# Where do the roughness exponents of linear growth equations come from, and what happens at $d=m$?

## Question

I am trying to understand kinetic roughening in molecular-beam epitaxy. Suppose that a height modulation of wavenumber $q$ on a $d$-dimensional substrate relaxes at a rate proportional to $q^m$, and that the beam adds white noise. How does one get from there to

$$z=m,\qquad \alpha=\frac{m-d}{2},\qquad \beta=\frac{m-d}{2m}\;?$$

I would like to see the surface width itself calculated, prefactor included.

Also, the case I care about is a GaAs(001) film with a stabilising downhill current, so $d=2$ and $m=2$. The formulas then give $\alpha=\beta=0$. Does that mean that such a film does not roughen at all?

## Answer

The three formulas hold for $d<m$. At $d=m$ the result $z=m$ survives, but the squared width grows as the logarithm of time and saturates at a value that grows as the logarithm of the system size. Both statements follow from one sum over Fourier modes, which I derive first.

### 1. Premises and definitions

**Geometry.** The substrate is a $d$-dimensional cube of side $L$ with periodic boundary conditions. The surface has a single-valued height $vt+h(\mathbf x,t)$, where $v$ is the mean growth rate and $h$ is the deviation from uniform growth. The surface starts flat: $h(\mathbf x,0)=0$.

**Volume balance.** Growth units of volume $\Omega$ arrive with a mean flux $F$ per unit substrate area and time. Here "area" has the dimension of length$^d$ and "volume" that of length$^{d+1}$. Every unit sticks and the film has no voids, so $v=\Omega F$. Material moves along the surface with a volume current $\mathbf j$. Subtracting the mean growth from the continuity equation leaves

$$\frac{\partial h}{\partial t}=-\nabla\cdot\mathbf j+\eta(\mathbf x,t),\tag{1}$$

where $\eta$ is the fluctuating part of the deposition rate.

**Linear relaxation.** The term $-\nabla\cdot\mathbf j$ is taken to be linear in $h$, isotropic and translation invariant, and to damp a modulation $e^{i\mathbf q\cdot\mathbf x}$ at the rate $\nu q^m$. Here $q=|\mathbf q|$, and $\nu>0$ and $m>0$ are constants. Two currents give this form for small slopes.

- A downhill current proportional to the slope is $\mathbf j=-\nu\nabla h$. Then $-\nabla\cdot\mathbf j=\nu\nabla^2h$, which multiplies $e^{i\mathbf q\cdot\mathbf x}$ by $-\nu q^2$. This is the **Edwards–Wilkinson** equation, $m=2$.
- Surface diffusion down the gradient of a chemical potential is $\mathbf j=-M\nabla\mu$, with a mobility $M>0$. For a surface stiffness $\sigma>0$, the linearised Gibbs–Thomson relation gives $\mu=\mu_0-\Omega\sigma\nabla^2h$. Then $-\nabla\cdot\mathbf j=-\nu\nabla^4h$ with $\nu=M\Omega\sigma$, which multiplies $e^{i\mathbf q\cdot\mathbf x}$ by $-\nu q^4$. This is the **Mullins–Herring** equation, $m=4$.

**Noise.** Arrivals are independent of each other and of the surface shape. With angle brackets for the average over deposition histories,

$$\langle\eta\rangle=0,\qquad \langle\eta(\mathbf x,t)\,\eta(\mathbf x',t')\rangle=2D\,\delta^d(\mathbf x-\mathbf x')\,\delta(t-t').\tag{2}$$

The factor 2 is a convention. The noise is *nonconserved*: it is not the divergence of a current, and the total deposited volume fluctuates.

The strength $D$ follows from counting. The number of units landing on an area $A$ in a time $\Delta t$ is Poisson distributed, with mean and variance $FA\,\Delta t$. Each unit raises the average height of that area by $\Omega/A$, so the height gain has the variance $\Omega^2F\,\Delta t/A$. Averaging $\eta$ over $A$ and integrating it over $\Delta t$ gives, from (2), the variance $2D\,\Delta t/A$. The two agree if

$$2D=\Omega^2F.\tag{3}$$

**Cutoff.** The surface has a finite number of sites per unit area. I represent this by keeping the modes with $q\le\Lambda$ and discarding the others.

**Width and exponents.** Let $\bar h(t)$ be the spatial average of $h$. The width $w$ is defined by

$$w^2(L,t)=\left\langle\frac1{L^d}\int\left[h(\mathbf x,t)-\bar h(t)\right]^2d^dx\right\rangle.\tag{4}$$

The exponents are defined by the Family–Vicsek scaling form

$$w=L^\alpha\,g\!\left(t/L^z\right),\tag{5}$$

in which $g$ tends to a constant at large argument and is proportional to the power $\beta$ of its argument at small argument. Thus $\alpha$ gives the size dependence of the saturated width, $\beta$ the growth of the width before saturation, and $z$ the size dependence of the saturation time. I will derive (5) rather than assume it.

### 2. Solving for one mode

Use the Fourier convention

$$h(\mathbf x,t)=\sum_{\mathbf q}h_{\mathbf q}(t)\,e^{i\mathbf q\cdot\mathbf x},\qquad h_{\mathbf q}=\frac1{L^d}\int h\,e^{-i\mathbf q\cdot\mathbf x}\,d^dx,$$

and likewise for $\eta$. Periodicity requires $\mathbf q=2\pi\mathbf n/L$, where $\mathbf n$ is a vector of integers. Because the relaxation is linear and translation invariant, (1) separates into one equation for each mode:

$$\frac{dh_{\mathbf q}}{dt}=-\nu q^m h_{\mathbf q}+\eta_{\mathbf q}(t).\tag{6}$$

To find the correlations of $\eta_{\mathbf q}$, transform (2) in both positions. The spatial delta function removes one integral, and the other is $\int e^{-i(\mathbf q-\mathbf q')\cdot\mathbf x}d^dx=L^d\delta_{\mathbf q\mathbf q'}$. With the two normalising factors $L^{-d}$ this gives

$$\langle\eta_{\mathbf q}(t)\,\eta^*_{\mathbf q'}(t')\rangle=\frac{2D}{L^d}\,\delta_{\mathbf q\mathbf q'}\,\delta(t-t').\tag{7}$$

Every mode is therefore driven with the same strength.

Multiply (6) by $e^{\nu q^mt}$ and integrate from the flat initial state:

$$h_{\mathbf q}(t)=\int_0^t e^{-\nu q^m(t-t')}\,\eta_{\mathbf q}(t')\,dt'.$$

Multiply this by its complex conjugate and average with (7). The delta function in time removes one of the two time integrals, so for $\mathbf q\ne0$

$$\langle|h_{\mathbf q}|^2\rangle=\frac{2D}{L^d}\int_0^te^{-2\nu q^m(t-t')}dt'=\frac{D}{\nu L^d}\,\frac{1-e^{-2\nu q^mt}}{q^m}.\tag{8}$$

The exponent in (8) equals $(q\xi)^m$, where

$$\xi(t)=(2\nu t)^{1/m}\tag{9}$$

defines the correlation length. This length divides the modes into two groups. For $q\xi\ll1$, expanding the exponential gives $\langle|h_{\mathbf q}|^2\rangle\simeq2Dt/L^d$: the mode has not had time to relax and accumulates noise. For $q\xi\gg1$ the variance has reached the stationary value $D/(\nu L^dq^m)$, at which damping balances the noise.

### 3. The width as a sum over modes

The spatial average $\bar h$ is the mode $\mathbf q=0$, so subtracting it in (4) removes that mode. Parseval's theorem turns the remaining integral into the sum of the variances (8):

$$\boxed{\,w^2(L,t)=\frac{D}{\nu L^d}\sum_{0<q\le\Lambda}\frac{1-e^{-2\nu q^mt}}{q^m}\,}\tag{10}$$

For $L\to\infty$ at fixed $t$ and $\Lambda$, the sum becomes an integral, because each mode occupies a volume $(2\pi/L)^d$ of $\mathbf q$ space. The summand is independent of direction, and the angular integration gives

$$w^2(\infty,t)=\frac D\nu\,K_d\int_0^\Lambda q^{d-1-m}\left(1-e^{-2\nu q^mt}\right)dq.\tag{11}$$

Here

$$K_d=\frac{1}{(2\pi)^d}\,\frac{2\pi^{d/2}}{\Gamma(d/2)}$$

is the area of the unit sphere in $d$ dimensions divided by $(2\pi)^d$. In particular $K_1=1/\pi$ and $K_2=1/(2\pi)$.

### 4. The scaling form and the exponent $z$

Put $\mathbf q=2\pi\mathbf n/L$ in (10). The cutoff becomes $|\mathbf n|\le\Lambda L/2\pi$, and each term is bounded by a constant times $|\mathbf n|^{-m}$. Whether the cutoff can be removed is therefore decided by the lattice sum

$$Z_{d,m}=\sum_{\mathbf n\ne0}|\mathbf n|^{-m}.$$

Group the vectors into cubic shells on which the largest component has the magnitude $R$. A shell contains $(2R+1)^d-(2R-1)^d$ vectors, a number that grows as $R^{d-1}$, and their lengths lie between $R$ and $\sqrt d\,R$. So $Z_{d,m}$ converges or diverges together with $\sum_R R^{d-1-m}$. It converges for $d<m$ and diverges for $d\ge m$. This is the origin of the condition on the exponent formulas.

Take $d<m$ in this section and the next two. The limit $\Lambda L\to\infty$ then exists, and (10) becomes

$$w^2=\frac D\nu\,L^{m-d}\,G\!\left(\frac{\nu t}{L^m}\right),\qquad G(u)=\sum_{\mathbf n\ne0}\frac{1-e^{-2(2\pi|\mathbf n|)^mu}}{(2\pi|\mathbf n|)^m}.\tag{12}$$

The function $G$ contains no parameter other than $d$ and $m$. The square root of (12) has the form (5), with time entering through $t/L^m$. Hence

$$z=m.$$

### 5. Saturation and the exponent $\alpha$

Every nonzero $\mathbf n$ has $|\mathbf n|\ge1$, so each exponential in (12) is at most $e^{-2(2\pi)^mu}$. It follows that

$$0\le G(\infty)-G(u)\le G(\infty)\,e^{-2(2\pi)^mu},\qquad G(\infty)=\frac{Z_{d,m}}{(2\pi)^m}.$$

The width thus approaches its limit exponentially, on the time scale $\tau_L=(L/2\pi)^m/(2\nu)$ of the longest mode. For $t\gg\tau_L$,

$$w_{\rm sat}^2=\frac{Z_{d,m}}{(2\pi)^m}\,\frac D\nu\,L^{m-d}.\tag{13}$$

Taking the square root gives

$$\alpha=\frac{m-d}{2}.$$

In one dimension the lattice sum is a Riemann zeta function, $Z_{1,m}=2\zeta(m)$. With $\zeta(2)=\pi^2/6$ and $\zeta(4)=\pi^4/90$, the numerical prefactor in (13) is $1/12$ for $m=2$ and $1/720$ for $m=4$.

### 6. Growth and the exponent $\beta$

Now let $\xi\ll L$, which means $u\ll1$. In terms of $\mathbf k=\mathbf q\xi$, equation (12) reads

$$w^2=\frac D\nu\,\xi^{m-d}\left(\frac\xi L\right)^d\sum_{\mathbf k\ne0}f(k),\qquad f(k)=\frac{1-e^{-k^m}}{k^m}.$$

The points $\mathbf k$ form a lattice of spacing $2\pi\xi/L$. The function $f$ is continuous, decreases from $f(0)=1$, and is integrable over $\mathbf k$ space for $d<m$. As $\xi/L\to0$, the weighted sum therefore converges to an integral, while the weight $(\xi/L)^d$ of the missing origin tends to zero:

$$w^2=\frac D\nu\,\xi^{m-d}\,K_d\int_0^\infty k^{d-1-m}\left(1-e^{-k^m}\right)dk.$$

Substitute $y=k^m$, so that $dk/k=dy/(my)$, and write $p=d/m$. The integral becomes $1/m$ times

$$\int_0^\infty y^{p-2}\left(1-e^{-y}\right)dy=\left[\frac{y^{p-1}(1-e^{-y})}{p-1}\right]_0^\infty+\frac1{1-p}\int_0^\infty y^{p-1}e^{-y}\,dy=\frac{\Gamma(p)}{1-p}.$$

The boundary term of this integration by parts behaves as $y^p$ at the origin and as $y^{p-1}$ at infinity. It vanishes at both ends because $0<p<1$. Since $m(1-p)=m-d$, inserting (9) gives

$$w^2=\frac{K_d\,\Gamma(d/m)}{m-d}\,\frac D\nu\,(2\nu t)^{(m-d)/m}.\tag{14}$$

The size $L$ has dropped out, and the square root gives

$$\beta=\frac{m-d}{2m}=\frac\alpha z.$$

Equation (14) was obtained with the cutoff removed. The modes with $q>\Lambda$ that it wrongly includes contribute less than $(D/\nu)K_d\Lambda^{d-m}/(m-d)$, as one sees by replacing $1-e^{-2\nu q^mt}$ by 1 in the integrand of (11). Relative to (14), this is the fraction $(\Lambda\xi)^{-(m-d)}/\Gamma(d/m)$. The power law therefore holds in the window

$$\Lambda^{-1}\ll\xi(t)\ll L.$$

The result also has a counting interpretation. Because $2\nu t=\xi^m$, equation (14) says that $w^2$ is a numerical constant times $2Dt/\xi^d$. By the argument leading to (3), this is the variance of the height deposited in a time $t$ on an area $\xi^d$. Relaxation levels the surface within a correlation length, and the width is set by the shot noise of one such patch.

For the two named equations, the cases with $d<m$ and $d\le2$ are:

| Equation | $d$ | $z$ | $\alpha$ | $\beta$ | $w^2$ during growth | $w_{\rm sat}^2$ |
|---|---|---|---|---|---|---|
| Edwards–Wilkinson | 1 | 2 | 1/2 | 1/4 | $D\sqrt{2t/(\pi\nu)}$ | $DL/(12\nu)$ |
| Mullins–Herring | 1 | 4 | 3/2 | 3/8 | $\Gamma(1/4)\,D\,(2\nu t)^{3/4}/(3\pi\nu)$ | $DL^3/(720\nu)$ |
| Mullins–Herring | 2 | 4 | 1 | 1/4 | $D\sqrt{t/(8\pi\nu)}$ | $Z_{2,4}DL^2/(16\pi^4\nu)$ |

### 7. What replaces the power laws for $d\ge m$

For $d\ge m$ the lattice sum diverges, so we go back to (10) and (11) and keep the cutoff.

**For $d>m$**, the integral (11) converges at small $q$ even without the exponential. As $t\to\infty$, the squared width of an infinite film rises to the finite value

$$w^2=\frac D\nu\,\frac{K_d\,\Lambda^{d-m}}{d-m}.$$

The width stays bounded, and the negative values that the formulas for $\alpha$ and $\beta$ would give do not describe it.

**For $d=m$**, the integrand of (11) is $(1-e^{-2\nu q^mt})/q$. Substituting $y=2\nu tq^m$ gives

$$w^2(\infty,t)=\frac{K_d}{m}\,\frac D\nu\int_0^Y\frac{1-e^{-y}}{y}\,dy=\frac{K_d}{m}\,\frac D\nu\left[\ln Y+\gamma+E_1(Y)\right],\tag{15}$$

where $Y=2\nu\Lambda^mt$. The second equality is the standard identity for the exponential integral $E_1(Y)=\int_Y^\infty e^{-y}dy/y$, and $\gamma$ is Euler's constant. Replacing $1/y$ by $1/Y$ in that definition shows that $E_1(Y)<e^{-Y}/Y$.

For your case, $d=m=2$, and for $Y\gg1$, equation (15) becomes

$$\boxed{\,w^2(\infty,t)=\frac{D}{4\pi\nu}\left[\ln\left(2\nu\Lambda^2t\right)+\gamma\right]\,}\tag{16}$$

The width grows without bound, but more slowly than any positive power of $t$. This is the meaning of $\beta=0$. The local slope of a doubly logarithmic plot of (16) is

$$\beta_{\rm eff}=\frac{d\ln w}{d\ln t}=\frac1{2(\ln Y+\gamma)},\tag{17}$$

which is positive at finite times and drifts towards zero.

For a finite film, let $t\to\infty$ in (10). With $N=\Lambda L/2\pi$,

$$w_{\rm sat}^2=\frac{D}{4\pi^2\nu}\sum_{0<|\mathbf n|\le N}\frac1{|\mathbf n|^2}.$$

By Sierpiński's theorem on sums over the square lattice, this sum equals $2\pi\ln N+C$ plus terms that vanish as $N\to\infty$. The constant is $C=\pi\left[2\gamma+2\ln2+3\ln\pi-4\ln\Gamma(1/4)\right]$, or 2.585. For $\Lambda L\gg1$, therefore,

$$w_{\rm sat}^2=\frac{D}{2\pi\nu}\left[\ln\frac{\Lambda L}{2\pi}+\frac{C}{2\pi}\right].\tag{18}$$

This logarithm is the meaning of $\alpha=0$.

Define the crossover time $t_\times$ as the time at which the growth law (16) reaches the level (18). On equating the two, both $D$ and $\Lambda$ cancel:

$$t_\times=e^{C/\pi-\gamma}\,\frac{L^2}{8\pi^2\nu}.\tag{19}$$

The crossover time is proportional to $L^2$, so $z=2$ holds in the marginal case too.

### 8. Consistency with small slopes

The two currents of section 1 were written for small slopes, and the solution lets us evaluate the slope that results. A gradient multiplies each Fourier amplitude by $i\mathbf q$, so the mean square slope of an infinite film is (11) with an extra factor $q^2$:

$$s^2=\langle|\nabla h|^2\rangle=\frac D\nu\,K_d\int_0^\Lambda q^{d+1-m}\left(1-e^{-2\nu q^mt}\right)dq.$$

For $m<d+2$, dropping the exponential gives a bound valid at all times:

$$s^2\le\frac D\nu\,\frac{K_d\,\Lambda^{d+2-m}}{d+2-m}.\tag{20}$$

This covers the Edwards–Wilkinson equation in one and two dimensions. For $m\ge d+2$, that is for $\alpha\ge1$, the integral without the exponential diverges at $q=0$, and $s$ grows without bound. For the Mullins–Herring equation in one and two dimensions, the premise of small slopes thus restricts the growth time or the system size.

### 9. Numbers for a model GaAs(001) film

Take $d=m=2$, with an isotropic downhill current. In the model, arsenic is in excess and every gallium atom that arrives is incorporated together with one arsenic atom. The growth unit is then one Ga–As pair, and the shot noise is that of the gallium beam.

I assume a square lattice of sites with a spacing $a$ of 0.4 nm, a layer thickness $c$ of 0.3 nm, and a current coefficient $\nu$ of 1 nm²/s. These are round model parameters, so the results below belong to the model and are not properties of GaAs. Let the deposition rate $r$ be 1 layer per second.

Each unit occupies the volume $\Omega=a^2c$, and the flux is $F=r/a^2$. Equation (3) gives

$$D=\tfrac12a^2c^2r,$$

which is 0.00720 nm⁴/s.

I fix the cutoff by requiring one mode per site. The disc $q\le\Lambda$ holds $\Lambda^2/4\pi$ modes per unit area, and setting this equal to $1/a^2$ gives $\Lambda=2\sqrt\pi/a$, or 8.86 nm⁻¹. With this choice, the limit $\nu\to0$ of (11) is

$$w_0^2=\frac{2Dt}{a^2}=c^2rt.$$

This is the Poisson variance of independent columns that have received $rt$ units each on average, and it serves as the reference without a current.

The prefactor $D/(4\pi\nu)$ in (16) is 5.73 × 10⁻⁴ nm². At $t$ = 1 s the variable $Y$ is already 157, so the large-$Y$ forms (16) and (17) apply from then on. For an infinite film they give:

| $t$ (s) | Thickness $crt$ (nm) | $\xi$ (nm) | $w$ (nm) | $\beta_{\rm eff}$ | $w_0$ without current (nm) |
|---|---|---|---|---|---|
| 1 | 0.300 | 1.41 | 0.0568 | 0.0887 | 0.300 |
| 10 | 3 | 4.47 | 0.0674 | 0.0630 | 0.949 |
| 100 | 30 | 14.1 | 0.0766 | 0.0488 | 3 |
| 1000 | 300 | 44.7 | 0.0848 | 0.0399 | 9.49 |

Each tenfold increase in thickness adds the same amount to $w^2$, namely $D\ln10/(4\pi\nu)$, or 0.00132 nm². The bound (20) reduces to $s^2\le c^2r/(2\nu)$, so the root-mean-square slope stays below 0.212.

For a periodic film with a side $L$ of 1000 nm, the correlation length is less than a tenth of $L$ in every row of the table. According to (18), this film saturates at a width of 0.0937 nm. The crossover time (19) is 1.62 × 10⁴ s, which corresponds to a thickness of 4860 nm.

A straight rise on a logarithmic time axis is what $\beta=0$ looks like: the squared width (15) of the infinite model film, plotted for $\nu$ = 1 nm²/s and $r$ = 1 layer per second, joins the law (16) well before the first layer is complete and never levels off. The horizontal line is the saturation value (18) for $L$ = 1000 nm, which the logarithmic law reaches at $t_\times$.

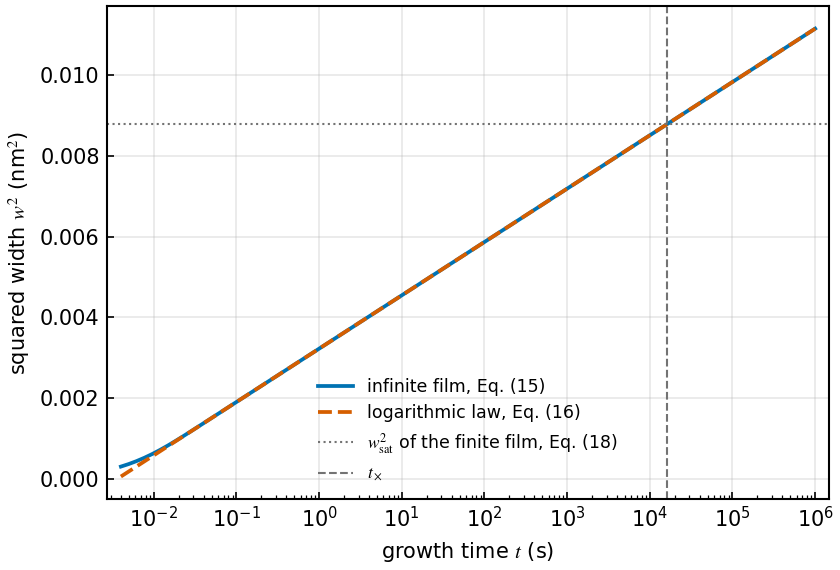

So the model film does roughen. Between the first and last rows of the table its width rises by a factor of 1.49, whereas the same beam without the downhill current would raise it by a factor of 31.6.